Picture an electron on an endlessly branching network without loops, where each site leads on to two more. Site energies are drawn at random from a range of width $W$, and $t$ measures how easily the electron hops. Does it escape or stay trapped? A computer can decide with a pool of $N$ sample sites, each carrying a tiny leak rate. To make a new generation, it builds each new member from two randomly picked old ones, with fresh random energies. The typical leak is multiplied by about $e^{v_N}$ per generation. If $v_N>0$, leaks grow and the electron escapes; if $v_N<0$, it is trapped.

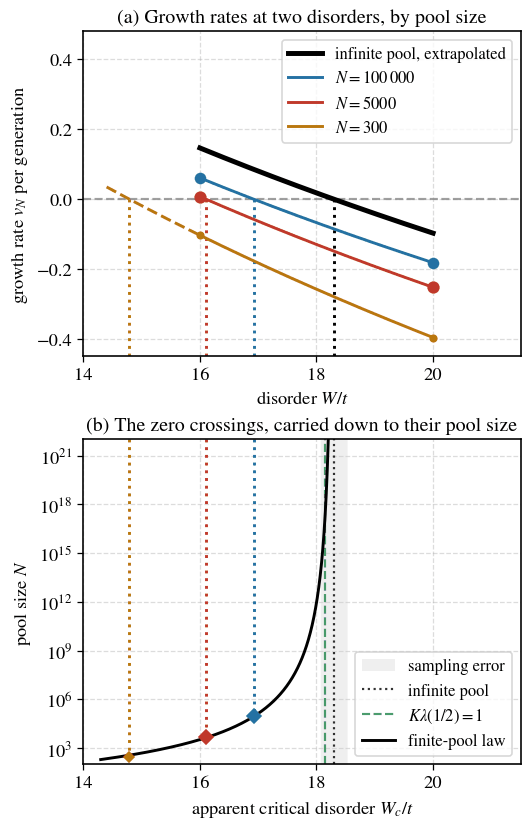

Go to $W/t=17.5$ in panel (a) and compare the signs of the blue and black lines. The physics is the same, but the verdict is not: it depends on $N$, which is a setting of the method and not a property of the network.

The cause is rare members with very large leaks, whose descendants keep the growth going. A pool of $N$ seldom contains anything rarer than one in $N$, so its growth rate comes out too low.

How much does a larger pool help? Follow the dotted lines down to the diamonds in panel (b). From orange to red, $N$ rises 17-fold and the crossing moves by about 1.3. From red to blue, $N$ rises 20-fold, yet the gain is only about 0.8. Now climb the black curve, which extends the trend beyond the pools that were run. The next 0.6, to about 17.5, already needs a pool roughly 100 times larger, and the curve keeps steepening towards the black dotted line.

The better way is to run several modest pools and use the law of the error,

$$v_N\approx v-\frac{A}{(\ln N+c)^2},$$

with $A$ calculated separately and $c$ fitted, to extrapolate to the infinite-pool rate $v$. This gives the black line in (a). The green line in (b) comes from a calculation of the transition that needs no pool; check where it falls relative to the grey band.